In a perovskite oxide, each fixed dopant can hold one mobile oxygen vacancy, and only vacancies that are free carry a steady current. A free vacancy needs the energy $E_m$ to hop, and separating a pair costs $E_b$. A simple formula gives the activation energy of conduction as $E_m+E_b/2$. The map compares it with the exact result $E_\sigma$ of a model in which defects interact only by pairing, at equilibrium. Here $E_\sigma$ is the negative slope of $\ln(\sigma T)$ against $1/kT$, with $\sigma$ the conductivity and $k$ Boltzmann's constant. There are $x=0.005$ dopants and $y$ vacancies per crystal cell, and $E_b=0.50$ eV is a chosen value.

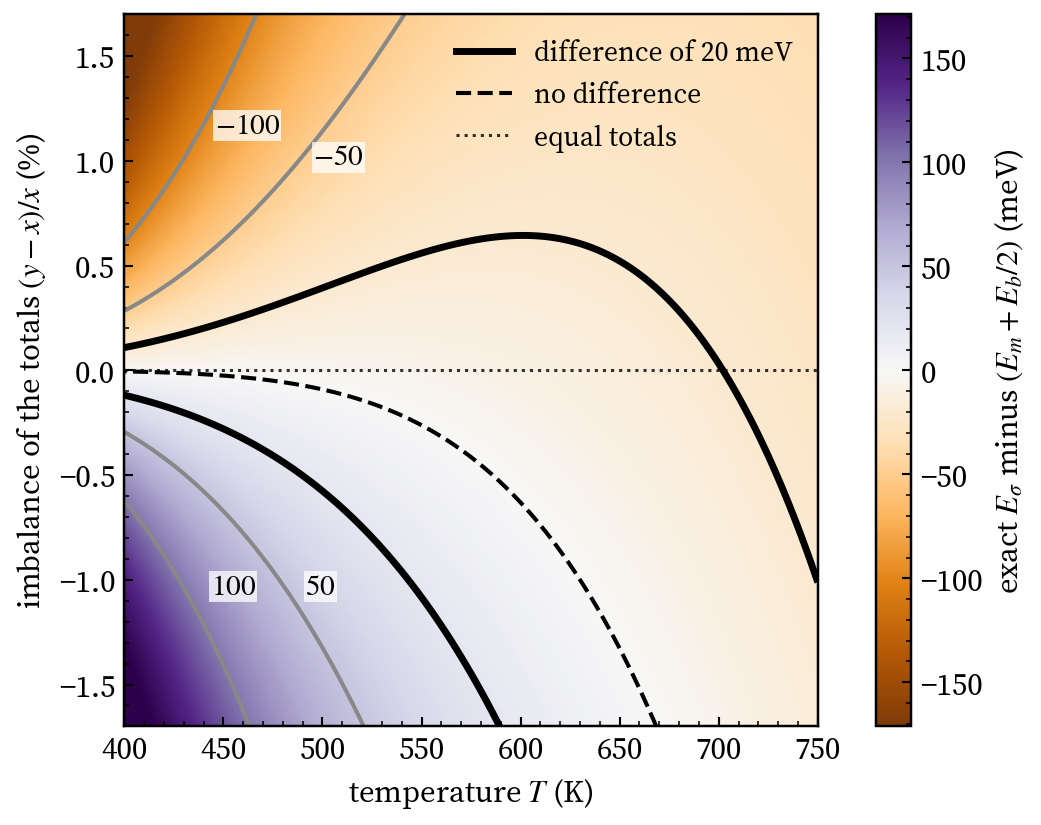

Call the formula good enough if it errs by at most 20 meV. That is the region between the two thick black curves. Along the dotted line, where vacancies and dopants are equal in number, it reaches from the left edge at 400 K to about 700 K.

**What would the map look like with only a quarter of the dopants, $x=0.00125$?**

Two lengths on the present map are enough to answer. At any temperature, let $D$ be the depth of the dashed curve below the dotted line, and $H$ the vertical distance from the dashed curve to either black one. At 500 K the black curves stand near $+0.39$ and $-0.57$, so $H\approx0.48$. The dashed curve runs midway between them, at $D\approx0.09$.

Each length responds to doping in its own way.

- **$D$ becomes four times as large.** On the dashed curve the vacancies fall short by $1/K$ per cell, where $K=2e^{E_b/kT}$ measures the strength of pairing. This shortage doesn't depend on the doping. Measured as a percentage of a quarter as many dopants, it is four times as large.
- **$H$ doubles.** An imbalance matters when it is noticeable beside the number of free defects. Pairs form at a rate set by the product of free vacancies and free dopants, so when nearly all are paired, the number of each that stays free is about $\sqrt{x/K}$. A quarter of the doping halves this number, which is then twice as large a percentage of $x$. In the model, $H$ keeps this square-root scaling even where pairing is less complete.

**Prediction 1: the cool side becomes more tolerant.** At 500 K the dashed curve should sink to about $-0.36$, with the black curves 0.96 above and below it. The formula would then survive imbalances from about $-1.3\,\%$ to $+0.6\,\%$, a band twice as tall as the one drawn.

**Prediction 2: the range for equal totals becomes shorter.** The upper black curve now stands at $H-D$. After the change it will stand at $2H-4D$, which is zero where $H=2D$. On the present map, that is the temperature at which the upper black curve is as far above the dotted line as the dashed curve is below it. Find that place by eye: it lies at the summit of the upper curve. The new range for equal totals should therefore run from 400 K to the temperature you read beneath the summit, about a hundred kelvin short of the old limit.

The reason is dilution. With fewer partners around, a vacancy that has broken loose takes longer to find a dopant, so pairs are already noticeably broken up at a lower temperature. The formula assumes that almost everything is paired.

**Prediction 3: the summit moves left but keeps its height.** Since $D$ grows fourfold when $H$ doubles, $H$ is always the same constant times $\sqrt D$. The height $H-D$ of the upper curve thus depends on $D$ alone, and so does its greatest value. The new summit belongs where today's dashed curve has only a quarter of the depth it has beneath the present summit. Following the dashed curve back to about $-0.16\,\%$ leads to roughly 525 K.

So the largest percentage excess of vacancies that the formula can tolerate should be the same in both materials. Lighter doping only changes the temperature at which that tolerance is reached.